# Suspension mass and the sensitivity–bandwidth product of an accelerometer

## Statement

The sensitivity $S$ of an open-loop accelerometer is the magnitude of its static displacement per unit acceleration. Its bandwidth $\omega_B$ is the angular frequency at which the squared response falls to half its static value. For a linear mass–spring–damper with undamped resonance $\omega_0$ and quality factor $Q$, $S=1/\omega_0^2$ and

$$S\omega_B^2=F(Q)=c+\sqrt{c^2+1},\qquad c=1-\frac{1}{2Q^2}.$$

This product depends on $Q$ alone and equals 1 at $Q=1/\sqrt2$.

The result assumes a **massless suspension**. If the proof mass $m$ is carried by uniform clamped–guided beams of total mass $rm$, with $r\ll1$, then

$$S\omega_B^2=F(Q)\left[1+\frac{9r}{70}+O(r^2)\right].$$

At given $\omega_0$ and $Q$, the first-order correction raises $S$ and leaves $\omega_B$ unchanged.

## Where the assumption enters

Let $a$ be the frame's acceleration and $x$ the proof-mass displacement relative to the frame, along the same axis. With stiffness $k$ and damping coefficient $b$, distinguish the resonating mass $M$ from the driven mass $M_a$:

$$M\ddot x+b\dot x+kx=-M_a a.$$

With $\omega_0^2=k/M$, $Q=M\omega_0/b$ and time dependence $e^{i\omega t}$,

$$\frac{x}{a}=-\frac{M_a/M}{\omega_0^2-\omega^2+i\omega\omega_0/Q}.$$

Thus $S=M_a/(M\omega_0^2)$. For $u=\omega_B^2/\omega_0^2$ the half-power condition is $(1-u)^2+u/Q^2=2$, whose positive root is $F(Q)$. Hence

$$S\omega_B^2=\frac{M_a}{M}F(Q).$$

A massless suspension makes $M_a=M=m$, and the ratio drops out.

## Derivation of the correction

Take identical Euler–Bernoulli beams with small deflections and no axial load, and let damping act on the rigid proof mass alone. Let $w(\xi,t)$ be the deflection relative to the frame, where $\xi$ is the fractional distance along a beam and primes denote $\partial/\partial\xi$. The end conditions are $w(0)=w'(0)=w'(1)=0$ and $w(1)=x$.

A massless beam has the shape $w=x\phi$, with $\phi=3\xi^2-2\xi^3$ and $\phi'''=-12$. In terms of the total stiffness $k$, the beams and the proof mass therefore obey

$$\frac{k}{12}w''''+rm(\ddot w+a)=0,\qquad m(\ddot x+a)+b\dot x=\frac{k}{12}w'''(1).$$

Multiply the first equation by $\phi$ and integrate. Integration by parts gives $\int_0^1\phi w''''\,d\xi=w'''(1)+12x$, and eliminating $w'''(1)$ leaves

$$m\ddot x+b\dot x+kx+rm\int_0^1\phi\,\ddot w\,d\xi=-ma\left(1+r\int_0^1\phi\,d\xi\right).$$

For frequencies up to the order of $\omega_0$, the beam equation gives $w=x\phi+O(r)$. The integral containing $\ddot w$ already carries a factor $r$, so setting $w=x\phi$ there leaves an error of order $r^2$. With $\int_0^1\phi\,d\xi=1/2$ and $\int_0^1\phi^2\,d\xi=13/35$,

$$M_a=m\left(1+\frac r2\right),\qquad M=m\left(1+\frac{13r}{35}\right),\qquad \frac{M_a}{M}=1+\frac{9r}{70}+O(r^2).$$

This proves the statement. The correction is positive because the drive weights each beam element by $\phi$, whereas the inertia weights it by $\phi^2\le\phi$. Since $dF/dQ=2\sqrt2$ at $Q=1/\sqrt2$, the product now equals 1 at $Q=(1-9r/140)/\sqrt2$, to first order.

## Size in a machine-vibration sensor

Consider a silicon sensor with $\omega_0/2\pi$ = 30 kHz and $Q$ = 0.7. Assume a model layout of 4 beams, each 250 µm long and 5 µm wide, and a square proof mass of side 250 µm, all of one thickness and density. The ratio of areas gives $r$ = 0.080.

| Quantity | Massless beams | First order in $r$ |
|---|---|---|
| $S$, in pm per m/s² | 28.1 | 28.4 |
| $\omega_B/2\pi$, in kHz | 29.7 | 29.7 |
| $S\omega_B^2$ | 0.980 | 0.990 |

In this model, at the same $\omega_0$ and $Q$, the beam mass raises the sensitivity and the product by 1.0 %. That offsets about half of the 2.0 % by which $F(Q)$ falls short of 1 at this quality factor.

Compared with massless beams, beams with $r$ = 0.080 raise $S\omega_B^2$ by the same fraction at every $Q$, to first order in $r$, as the plot shows near $Q=1/\sqrt2$. The product therefore reaches 1 at $Q$ = 0.7035 instead of 0.7071. The sensor, at $Q$ = 0.7, lies below both crossings.

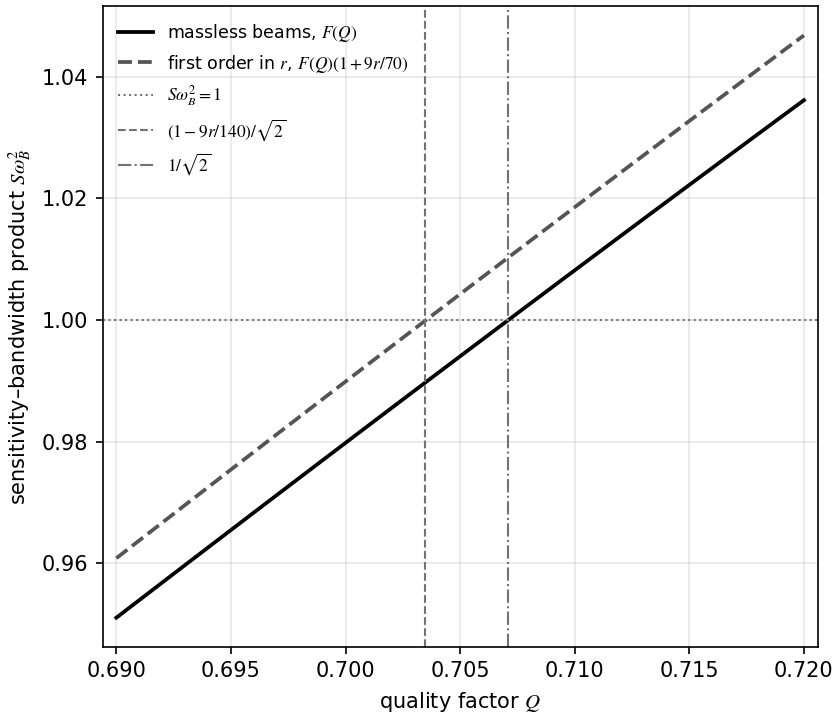

